\section*{Vacuum polarisation and the Todorov Coulomb spectrum}

The Todorov equation gives the bound levels of two relativistic particles from a single wave equation. Its Coulomb spectrum assumes that the coupling has the same strength at all distances. We drop that assumption, derive the first-order level shift, and evaluate it for a model of muonic carbon, a negative muon bound to a carbon nucleus.

\subsection*{Where the assumption enters}

Set $\hbar=c=1$, so that masses are energies and lengths are inverse energies. Take two spinless point particles with masses $m_1$, $m_2$ and charges $-1$, $Z$ in units of the elementary charge. Write $M=m_1+m_2$, $\mu=m_1m_2/M$ and $a=Z\alpha$, where $\alpha$ is the fine-structure constant. Let $w$ be the total centre-of-mass energy, rest energies included, $r$ the separation, and $\mathbf p=-i\nabla$. Our starting premise is the Todorov quasipotential equation with potential energy $V(r)$:
\begin{equation}
K(w)\psi\equiv\left[\mathbf p^2+m_w^2-(e_w-V)^2\right]\psi=0,
\label{eq:todorov}
\end{equation}
\begin{equation}
m_w=\frac{m_1m_2}{w},\qquad e_w=\frac{w^2-m_1^2-m_2^2}{2w}.
\label{eq:defs}
\end{equation}
For $m_2\to\infty$ at fixed $w-m_2$, we have $m_w\to m_1$ and $e_w\to w-m_2$, which gives the one-body Klein--Gordon equation.

The assumption is $V=-a/r$ with constant $a$. For orbital quantum number $l$ and $\psi=u(r)Y_{lm}/r$, it yields
\begin{equation}
-u''+\left[\frac{l(l+1)-a^2}{r^2}-\frac{2e_wa}{r}\right]u=(e_w^2-m_w^2)\,u .
\end{equation}
Because $a$ is constant, this has the form of the hydrogen radial equation, with $l$ replaced by $l-d$, where
\begin{equation}
d=l+\tfrac12-\sqrt{(l+\tfrac12)^2-a^2},\qquad a<l+\tfrac12 .
\end{equation}
Bound solutions starting as $r^{l-d+1}$ require $e_w>0$ and $m_w^2-e_w^2=e_w^2a^2/(n-d)^2$, with integer $n\ge l+1$. Solving for $e_w/m_w$ and using \eqref{eq:defs} gives
\begin{equation}
w^2=m_1^2+m_2^2+2m_1m_2\left[1+\frac{a^2}{(n-d)^2}\right]^{-1/2}.
\label{eq:spectrum}
\end{equation}

We consider circular states, $l=n-1$, with $n\ge2$. Expanding \eqref{eq:spectrum} in $a$ gives $w=M-B_n+\Delta_4+O(a^6)$, where
\begin{equation}
B_n=\frac{\mu a^2}{2n^2},\qquad
\Delta_4=-\frac{\mu a^4}{8n^4}\left[\frac{2n+3}{2n-1}+\frac{\mu}{M}\right].
\label{eq:four}
\end{equation}
Here $B_n$ is the Bohr binding energy. The last term of $\Delta_4$ is the relativistic recoil term, $\Delta_{\rm rec}=-\mu^2a^4/(8Mn^4)$.

\subsection*{The first correction}

Virtual electron--positron pairs polarise the vacuum and make the coupling depend on distance. For static point charges, to first order in $\alpha$, quantum electrodynamics adds the Uehling potential to $-a/r$:
\begin{equation}
U(r)=-\frac{2\alpha}{3\pi}\,\frac{a}{r}\int_1^\infty\rho(t)\,e^{-2m_ert}\,dt,\qquad
\rho(t)=\left(1+\frac{1}{2t^2}\right)\frac{\sqrt{t^2-1}}{t^2},
\label{eq:uehling}
\end{equation}
with $m_e$ the electron mass. This is a sum of attractive screened Coulomb potentials with ranges up to $1/(2m_e)$. We take $V+U$ as the potential energy in \eqref{eq:todorov}.

To first order, adding $U$ changes $K$ by $2(e_w-V)U$, and a level shift $\delta w$ changes it by $(\partial K/\partial w)\,\delta w$. Project the varied equation onto the unperturbed state. The change in $\psi$ drops out because $K$ is Hermitian and $K\psi=0$, leaving
\begin{equation}
\left\langle\frac{\partial K}{\partial w}\right\rangle\delta w+2\langle(e_w-V)U\rangle=0,
\end{equation}
where brackets denote averages over the normalised $|\psi|^2$. From \eqref{eq:defs}, $dm_w/dw=-m_w/w$ and $de_w/dw=1-e_w/w$, so
\begin{equation}
\delta w=\frac{\langle(e_w-V)U\rangle}{m_w^2/w+(1-e_w/w)\langle e_w-V\rangle}.
\end{equation}

Now keep the lowest order in $a$ at fixed $\kappa=m_e/(\mu a)$. Then $w\to M$, both $e_w$ and $m_w$ tend to $\mu$, and $V$, of order $\mu a^2$, drops out beside $e_w$. The denominator becomes $\mu^2/M+(1-\mu/M)\mu=\mu$, and hence $\delta w=\langle U\rangle$.

At this order a circular state has radial density $u^2\propto r^{2n}e^{-2\gamma r}$, with $\gamma=\mu a/n$, peaking at $r_n=n^2/(\mu a)$. Each screened term then averages to
\begin{equation}
\left\langle\frac{e^{-sr}}{r}\right\rangle=\frac{\gamma}{n}\left(1+\frac{s}{2\gamma}\right)^{-2n}.
\end{equation}
Putting $s=2m_et$ and integrating as in \eqref{eq:uehling} gives the correction:
\begin{equation}
\delta w=-\frac{4\alpha}{3\pi}\,B_nI_n,\qquad
I_n=\int_1^\infty\frac{\rho(t)\,dt}{(1+n\kappa t)^{2n}} .
\label{eq:shift}
\end{equation}
The integrand is positive, so the levels move down. It also decreases with $n$, so larger orbits shift by a smaller fraction of their binding energy.

\subsection*{Size in muonic carbon}

Take $Z$ = 6, a nuclear mass of 12 amu, and an assumed round muon mass of 207 electron masses. The numbers below belong to this model, in which both particles are spinless points. They give $a$ = 0.0438 and $\kappa$ = 0.111. The longest range in \eqref{eq:uehling} is 193 fm. The table follows from \eqref{eq:four} and numerical integration of \eqref{eq:shift}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$n$ & $r_n$ (fm) & $B_n$ (keV) & $-\Delta_4$ (eV) & $-\delta w$ (eV) & $\delta w/\Delta_4$ & $\delta w/\Delta_{\rm rec}$ \\
\hline
2 & 172 & 25.1 & 7.05 & 24.5 & 3.47 & 876 \\
3 & 387 & 11.2 & 1.08 & 2.38 & 2.21 & 431 \\
4 & 688 & 6.28 & 0.297 & 0.247 & 0.831 & 142 \\
5 & 1075 & 4.02 & 0.112 & 0.0244 & 0.218 & 34 \\
\hline
\end{tabular}
\end{center}

For $n=2$ the density peaks within the range of the Uehling potential; for the other three states it peaks outside. The shift exceeds the whole $a^4$ term in magnitude for $n=2$ and $3$, and falls below it for $n=4$ and $5$. In all four states it is more than ten times the recoil term, so resolving that two-body term in these levels requires including vacuum polarisation.

The nuclear charge $Z$ sets the size of the orbits relative to the range of the Uehling potential, and the figure shows how $\delta w/\Delta_4$ depends on it for the four circular states, with the nuclear mass held at 12 amu and the muon mass at 207 electron masses. Over the plotted range the shift exceeds the $a^4$ term in magnitude for $n=2$ and $3$ and stays below it for $n=5$. For $n=4$ it is the smaller of the two in carbon and becomes the larger between $Z=7$ and $Z=8$.

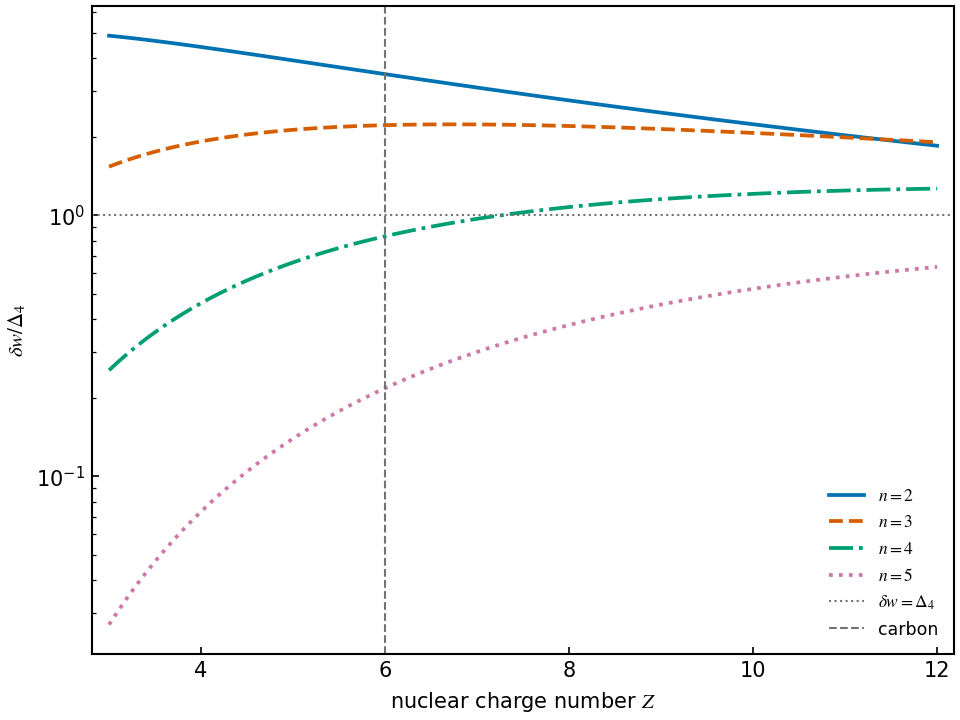

The spacing between the $n=3$ and $n=2$ levels is 13.96 keV by \eqref{eq:spectrum}. Dropping the assumption of constant coupling widens it by 22.1 eV, or 0.16\,\%, compared with the 5.97 eV that the $a^4$ term contributes.